\section*{Interaction law of a model H$^-$ ion from scaled density matrices}

\paragraph{Problem.}
Hartree atomic units are used. Two electrons move around a fixed nucleus of charge 1 and repel each other through $\lambda/r_{12}^{\,p}$, with unknown $\lambda>0$ and $0<p<3$. For each spin the trial one-particle density matrix is $\gamma(\mathbf r,\mathbf r')=\phi(r)\phi(r')$, with $\phi=e^{-r}/\sqrt\pi$. It is scaled as $\gamma_s(\mathbf r,\mathbf r')=s^3\gamma(s\mathbf r,s\mathbf r')$, $s>0$. The following total energies were made for this exercise and rounded, each with an error of at most $\Delta=0.0005$:
\begin{equation}
E(1/2)=-0.515,\qquad E(1)=-0.461,\qquad E(2)=1.239.
\end{equation}
Infer $p$ and $\lambda$ with error bounds, and decide whether the ion is bound.

\paragraph{1. Scaling laws.}
The interaction functional is an infimum over normalized antisymmetric states yielding $\gamma$:
\begin{equation}
W_\lambda[\gamma]=\inf_{\Psi\to\gamma}\langle\Psi|\lambda r_{12}^{-p}|\Psi\rangle .
\end{equation}
The map $\Psi\mapsto s^3\Psi(s\mathbf r_1,s\mathbf r_2)$ takes these states one to one onto those yielding $\gamma_s$ and multiplies each expectation value by $s^p$. Positive factors can be taken out of an infimum, so
\begin{equation}
W_\lambda[\gamma_s]=\lambda s^pW_1[\gamma].
\end{equation}
The same change of variables gives $T[\gamma_s]=s^2T[\gamma]$ for the kinetic energy and $V[\gamma_s]=sV[\gamma]$ for the nuclear attraction. Where $E=T+W+V$ is stationary in $s$,
\begin{equation}\label{virial}
s\,\frac{dE}{ds}=2T+pW+V=0 .
\end{equation}
For Coulomb repulsion this reads $2T+W+V=0$.

\paragraph{2. Forward model.}
Here $T[\gamma]=1$ and $V[\gamma]=-2$. Two fully occupied spin orbitals fix $\Psi$ as their determinant. With $a=r_1+r_2$ and $b=r_1-r_2$, the distance $u=r_{12}$ has the probability density
\begin{equation}
P(u)=u\int_u^\infty\! da\int_{-u}^{u}\! db\,(a^2-b^2)e^{-2a}
=\frac{u^2}{6}(3+6u+4u^2)e^{-2u}.
\end{equation}
Hence
\begin{equation}
w(p)\equiv W_1[\gamma]=\int_0^\infty\frac{P(u)}{u^p}\,du
=\frac{2^p}{48}\,\Gamma(3-p)(4-p)(6-p),
\end{equation}
\begin{equation}
E(s)=s^2-2s+As^p,\qquad A=\lambda w(p).
\end{equation}

\paragraph{3. Inversion.}
Subtracting $s^2-2s$ from the data leaves $W_-=0.235$ at $s=1/2$ and $W_+=1.239$ at $s=2$. Since $W_\pm=2^{\pm p}A$,
\begin{equation}
p=\frac{\ln(W_+/W_-)}{\ln4},\qquad
A=\sqrt{W_+W_-}=0.5396,\qquad
\lambda=\frac{A}{w(p)} .
\end{equation}

\paragraph{4. Errors.}
Data errors $\delta E_\pm$ give relative errors $\epsilon_\pm=\delta E_\pm/W_\pm$. To first order,
\begin{equation}
\delta p=\frac{\epsilon_+-\epsilon_-}{\ln4},\qquad
\frac{\delta A}{A}=\frac{\epsilon_++\epsilon_-}{2},\qquad
\frac{\delta\lambda}{\lambda}=\frac{\delta A}{A}-g\,\delta p,
\end{equation}
where, with the digamma function $\psi$,
\begin{equation}
g=\frac{w'}{w}=\ln2-\psi(3-p)-\frac1{4-p}-\frac1{6-p}=-0.158.
\end{equation}
For the worst signs of the data errors, $|\delta A/A+k\,\delta p|$ with any constant $k$ is bounded by
\begin{equation}
B(k)=\frac{\Delta}{W_+}\left|\frac12+\frac{k}{\ln4}\right|
+\frac{\Delta}{W_-}\left|\frac12-\frac{k}{\ln4}\right| .
\end{equation}
Thus $|\delta\lambda|\le\lambda B(-g)$, while $|\delta p|\le\Delta(W_+^{-1}+W_-^{-1})/\ln4$. The result is
\begin{equation}
p=1.1992\pm0.0018,\qquad \lambda=0.9005\pm0.0010.
\end{equation}
The Coulomb exponent $p=1$ is excluded. The unused datum provides a check: the predicted $E(1)=A-1$ differs from it by 0.0006, within the allowed $\Delta+AB(0)=0.0012$.

\paragraph{5. Optimal scale and binding.}
Because $p>1$, $E(s)$ is strictly convex, and $E'(0)=-2$. Its single minimum follows from Eq.~\eqref{virial}, $2s^2+pAs^p-2s=0$, at $s_*=0.699$. There
\begin{equation}
T_*=0.4883,\qquad W_*=0.3511,\qquad V_*=-1.3975.
\end{equation}
By stationarity the shift of $s_*$ drops out of the energy error at first order, leaving $\delta E_*=W_*(\delta A/A+\ln s_*\,\delta p)$. Its bound is $W_*B(\ln s_*)$, so
\begin{equation}
E_*=-0.5582\pm0.0006.
\end{equation}
The whole interval lies below $-1/2$, the energy of a hydrogen atom and a distant electron at rest. Since $E_*$ is an upper bound to the ground-state energy, the model ion is bound.

At which scales does the trial energy fall below the threshold $-1/2$? The plot shows $E(s)$ for the inferred $p=1.199$ and $\lambda=0.9005$, with the data at $s=1/2$ and $s=1$: the curve lies below the threshold from $s=0.47$ to $s=0.93$, by 0.058 hartree at its minimum $s_*$. For Coulomb repulsion, $p=\lambda=1$, the same trial density matrix stays above the threshold at every scale and would not establish binding.

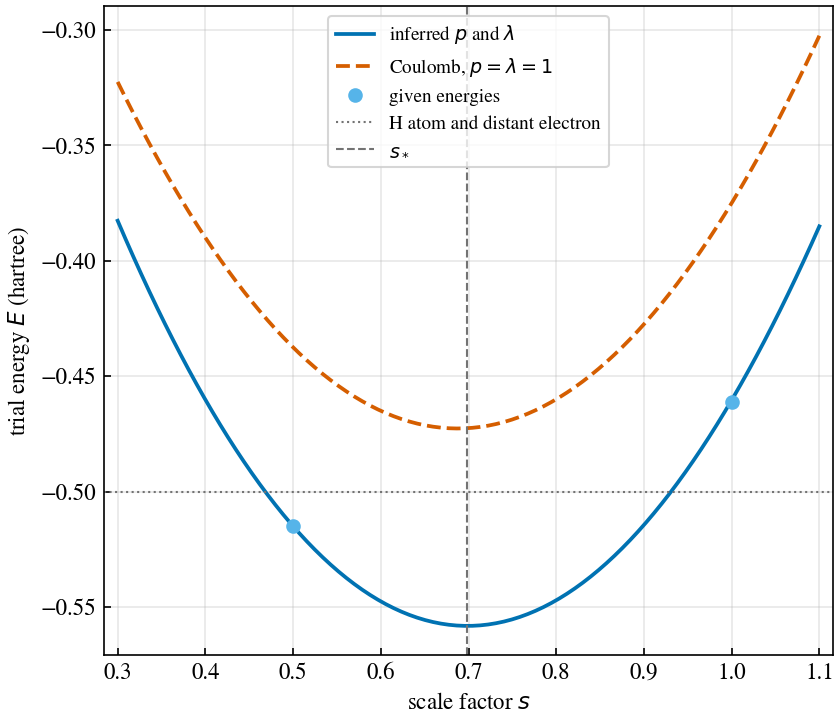

